# Stress amplification in a rigidly confined copper line

## Problem

A copper damascene line lies in SiO₂, which bounds it below, at the sides, at the ends and on top. The stack is free of stress at 350 °C and is cooled to 20 °C. No current flows.

**Model of the surroundings.** The oxide is a rigid, perfectly bonded confinement with an assumed linear expansion coefficient $\alpha_c$ = 0.5 ppm/K. *Rigid* means that it takes its own free thermal strain, whatever traction the copper exerts on it.

**Comparison film.** A blanket copper film has the same stress-free temperature. It is bonded to a rigid substrate with the same $\alpha_c$, and its top surface is free.

**Data for copper** (compiled values)

| Quantity | Value | Source |
|---|---|---|
| $C_{11}$ | 168.3 GPa | Blaschke, room temperature |
| $C_{12}$ | 121.2 GPa | Blaschke, room temperature |
| $C_{44}$ | 75.7 GPa | Blaschke, room temperature |
| $\alpha_{Cu}$ | 16.5 ppm/K | Kaye and Laby Online (NPL), 293 K |

Line length: $L$ = 10 µm.

**Premises.** Small strains, linear elasticity, no plastic flow or diffusion during cooling. Both expansion coefficients are constant over the temperature interval.

**Find**

- (a) the elastic strain imposed on the line;
- (b) the isotropic constants $E$ and $\nu$ of a randomly oriented copper polycrystal, with equal strain in all grains;
- (c) the stress in the line;
- (d) the stress in the film, and the amplification by confinement;
- (e) the amplification for films with all grains (001) or all grains (111) parallel to the surface;
- (f) the void volume that would relax the line completely, and the elastic energy released.

**Conventions.** Tension is positive. $\Delta T=T_{hot}-T_{cold}>0$ is the amount of cooling, and $\Delta\alpha=\alpha_{Cu}-\alpha_c$. The $z$ axis is normal to the film. Shear strains are tensor components, so $\sigma_{12}=2C_{44}\varepsilon_{12}$ in the cubic axes.

## Solution

### (a) Imposed strain

Free copper would take the strain $-\alpha_{Cu}\Delta T$ in every direction. The confinement takes $-\alpha_c\Delta T$ and forces this on the line. The elastic strain is the difference between the total and the free thermal strain:

$$\varepsilon=-\alpha_c\Delta T-(-\alpha_{Cu}\Delta T)=\Delta\alpha\,\Delta T .$$

It is the same along the length, width and height of the line.

- $\Delta T$ = 330 K
- $\Delta\alpha$ = (16.5 − 0.5) ppm/K = 16 ppm/K
- $\varepsilon$ = 16 ppm/K × 330 K = 0.528 %

The strain is positive: the copper is stretched relative to its free size at the final temperature. Its stress therefore follows from the elastic constants at that temperature.

### (b) Isotropic constants

With equal strain in all grains, the mean stiffness tensor is the orientation average of $C_{ijkl}$ (Voigt average). Rotation leaves two traces unchanged, so the average has the traces of the single crystal:

$$C_{iikk}=3C_{11}+6C_{12},\qquad C_{ikik}=3C_{11}+6C_{44}.$$

An isotropic tensor with bulk modulus $\kappa$ and shear modulus $G$ has

$$C_{iikk}=9\kappa,\qquad C_{ikik}=3\kappa+10G .$$

Equate the traces:

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

The isotropic relations $E=3\kappa(1-2\nu)=2G(1+\nu)$ then give

$$\nu=\frac{3\kappa-2G}{2(3\kappa+G)},\qquad E=\frac{9\kappa G}{3\kappa+G}.$$

- $\kappa$ = 137 GPa
- $G$ = 54.8 GPa
- $E$ = 145 GPa
- $\nu$ = 0.323

### (c) Stress in the line

Hooke's law for the elastic strain along $x$ is

$$\varepsilon_x=\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E},$$

and cyclically for $y$ and $z$. All three strains equal $\varepsilon$, so all three stresses are equal:

$$\varepsilon=\frac{(1-2\nu)\,\sigma_L}{E}
\quad\Longrightarrow\quad
\boxed{\sigma_L=\frac{E\,\Delta\alpha\,\Delta T}{1-2\nu}}$$

Numerically,

$\sigma_L$ = 145 GPa × 0.528 % / (1 − 2 × 0.323) = **2.17 GPa**.

**Check without averaging.** In the cubic axes of any grain, the strain $\varepsilon\,\delta_{ij}$ gives

$$\sigma_{ij}=(C_{11}+2C_{12})\,\varepsilon\,\delta_{ij}.$$

This stress has the same form in all rotated axes. Neighbouring grains thus have equal strain and equal traction at their boundary, whatever their orientations. The line stress is

(168.3 + 2 × 121.2) GPa × 0.528 % = 2.17 GPa,

which agrees, since $E/(1-2\nu)=3\kappa=C_{11}+2C_{12}$.

The stress is purely hydrostatic. Its deviator is zero, so a yield criterion that depends on the deviator alone (von Mises) is not reached, however large $\sigma_L$ is.

### (d) Stress in the film and amplification

The substrate imposes $\varepsilon_x=\varepsilon_y=\varepsilon$. The free top requires $\sigma_z=0$. With $\sigma_x=\sigma_y=\sigma_F$,

$$\varepsilon=\frac{(1-\nu)\,\sigma_F}{E}
\quad\Longrightarrow\quad
\sigma_F=\frac{E\,\Delta\alpha\,\Delta T}{1-\nu}.$$

Numerically,

$\sigma_F$ = 145 GPa × 0.528 % / (1 − 0.323) = **1.13 GPa**.

Divide the two stresses. The strain and $E$ cancel:

$$\boxed{\frac{\sigma_L}{\sigma_F}=\frac{1-\nu}{1-2\nu}=\frac23+\frac{\kappa}{2G}}$$

For the copper model the ratio is **1.91**.

**Where the extra stress comes from.** The film has the elastic normal strain

$$\varepsilon_z=-\frac{2\nu\,\sigma_F}{E}=-\frac{2\nu}{1-\nu}\,\varepsilon .$$

To turn the film state into the line state, pull the top outward until $\varepsilon_z=\varepsilon$, at fixed in-plane strain. The added normal strain is

$$\delta=\varepsilon+\frac{2\nu}{1-\nu}\,\varepsilon=\frac{1+\nu}{1-\nu}\,\varepsilon .$$

It raises each in-plane stress by

$$\frac{E\nu}{(1+\nu)(1-2\nu)}\,\delta=\frac{\nu}{1-2\nu}\,\sigma_F .$$

The sum $\sigma_F\left[1+\nu/(1-2\nu)\right]$ is $\sigma_L$. Confinement thus adds a normal tension, and through Poisson coupling it also adds in-plane tension.

**Mean tension.** The mean stress is $\sigma_L$ in the line and $2\sigma_F/3$ in the film. Their ratio is

$$\frac{3(1-\nu)}{2(1-2\nu)},$$

here 2.87. The mean tension is amplified more than the in-plane stress, by the factor 3/2.

The plot below shows both ratios against Poisson's ratio for an isotropic metal; they depend on neither $E$ nor the imposed strain. At $\nu=0$ confinement leaves the in-plane stress unchanged, and both curves steepen as $\nu$ grows towards the incompressible limit 1/2. The vertical line marks the copper model, $\nu$ = 0.323.

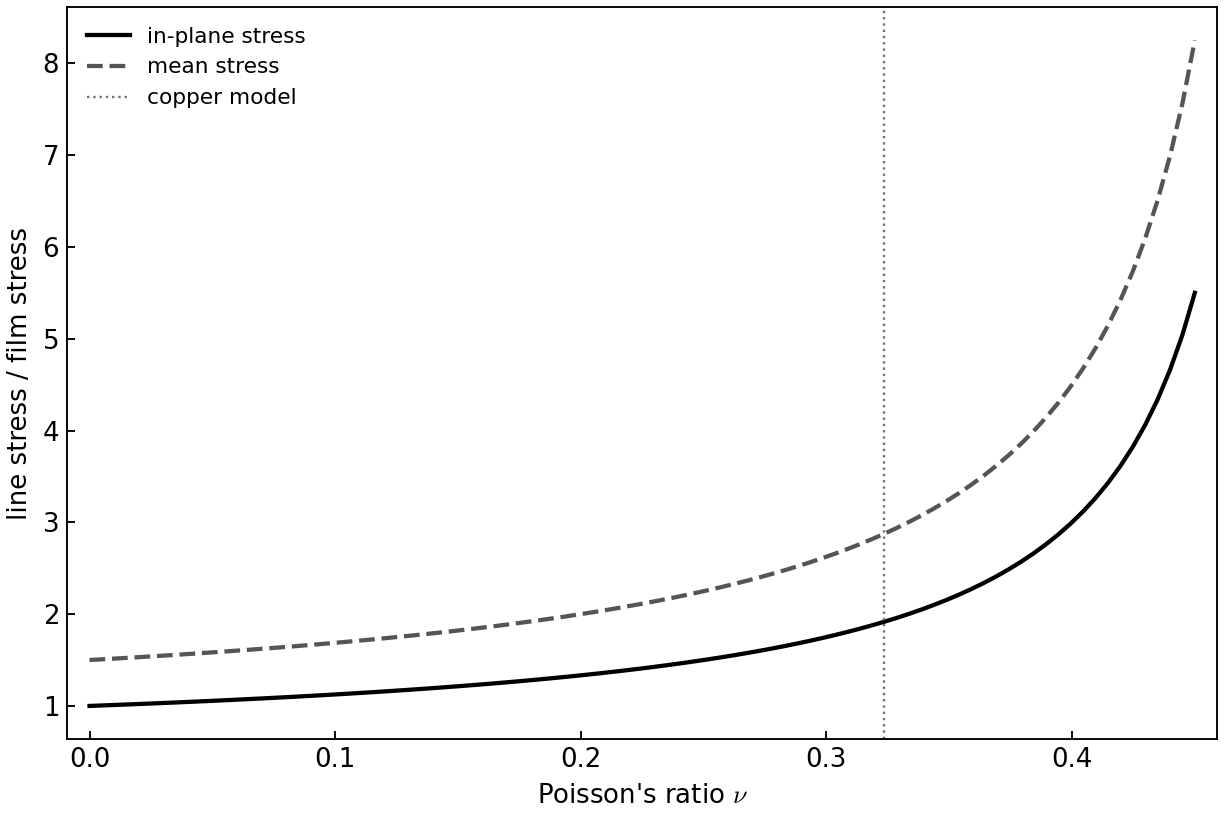

### (e) Textured films

The line stress does not depend on grain orientation, by the check in (c). The film stress does. Write $\sigma_F=M\varepsilon$ and $B=C_{11}+2C_{12}$.

**(001) film.** The normal is a cubic axis. The free top gives

$$2C_{12}\varepsilon+C_{11}\varepsilon_z=0,\qquad \varepsilon_z=-\frac{2C_{12}}{C_{11}}\,\varepsilon .$$

Insert this into $\sigma_x=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$:

$$M_{001}=\frac{(C_{11}-C_{12})\,B}{C_{11}},\qquad
\frac{\sigma_L}{\sigma_F}=\frac{B}{M_{001}}=\frac{C_{11}}{C_{11}-C_{12}} .$$

**(111) film.** Let $\mathbf n=(1,1,1)/\sqrt3$ and $d=\varepsilon_z-\varepsilon$. In the cubic axes the strain is $\varepsilon\,\delta_{ij}+d\,n_in_j$. Each diagonal element is $\varepsilon+d/3$ and each off-diagonal element is $d/3$. The stresses are

$$\sigma_{11}=B\left(\varepsilon+\frac d3\right),\qquad \sigma_{12}=\frac{2C_{44}\,d}{3},$$

and equally for the other diagonal and off-diagonal elements. The normal stress is $\sigma_{11}+2\sigma_{12}$, and the in-plane stress is $\sigma_{11}-\sigma_{12}$. The free top gives

$$B\left(\varepsilon+\frac d3\right)+\frac{4C_{44}\,d}{3}=0,\qquad d=-\frac{3B\,\varepsilon}{B+4C_{44}} .$$

The in-plane stress is then $-2C_{44}d$, so

$$M_{111}=\frac{6C_{44}B}{B+4C_{44}},\qquad
\frac{\sigma_L}{\sigma_F}=\frac{B+4C_{44}}{6C_{44}} .$$

| Film | $M$ (GPa) | $\sigma_F$ (GPa) | $\sigma_L$ (GPa) | $\sigma_L/\sigma_F$ |
|---|---|---|---|---|
| (001) | 115 | 0.607 | 2.17 | 3.57 |
| Random, equal strain | 214 | 1.13 | 2.17 | 1.91 |
| (111) | 261 | 1.38 | 2.17 | 1.57 |

The spread in the last column comes from the film alone. The (001) film has the smallest stress of the three, and hence the largest amplification.

### (f) Void volume and released energy

Now let copper atoms migrate inside the cavity after cooling, with none entering or leaving. The copper is fully relaxed when it has its free volume. Surface stress is left out of the model.

Let $V_0$ be the common volume of cavity and copper at the stress-free temperature. After cooling, the cavity has the volume $V_0(1-\alpha_c\Delta T)^3$ and relaxed copper has $V_0(1-\alpha_{Cu}\Delta T)^3$. The void takes up the difference. As a fraction of the cavity it is

$$f=1-\left(\frac{1-\alpha_{Cu}\Delta T}{1-\alpha_c\Delta T}\right)^3 = 3\,\Delta\alpha\,\Delta T$$

to first order in the thermal strains.

- $f$ = 3 × 0.528 % = **1.58 %**
- Gathered into one void across the full, uniform cross-section, this volume has the length $fL$ = 1.58 % × 10 µm = **158 nm**.

The elastic energy per volume of the line is half the sum of stress times strain over three directions:

$$w_L=\frac32\,\sigma_L\,\varepsilon .$$

$w_L$ = 3/2 × 2.17 GPa × 0.528 % = **17.2 MJ/m³**.

The rigid confinement stores no elastic energy, so $w_L$ is the whole elastic energy released per volume of line by complete relaxation. The energy of the new void surface has to be paid from it.

## Result

For the copper line in the rigid model oxide:

- hydrostatic tension $\sigma_L=E\,\Delta\alpha\,\Delta T/(1-2\nu)$ = 2.17 GPa;
- biaxial tension of the randomly oriented blanket film $\sigma_F=E\,\Delta\alpha\,\Delta T/(1-\nu)$ = 1.13 GPa;
- amplification $(1-\nu)/(1-2\nu)$ = 1.91;
- void fraction for complete relaxation $3\,\Delta\alpha\,\Delta T$ = 1.58 %.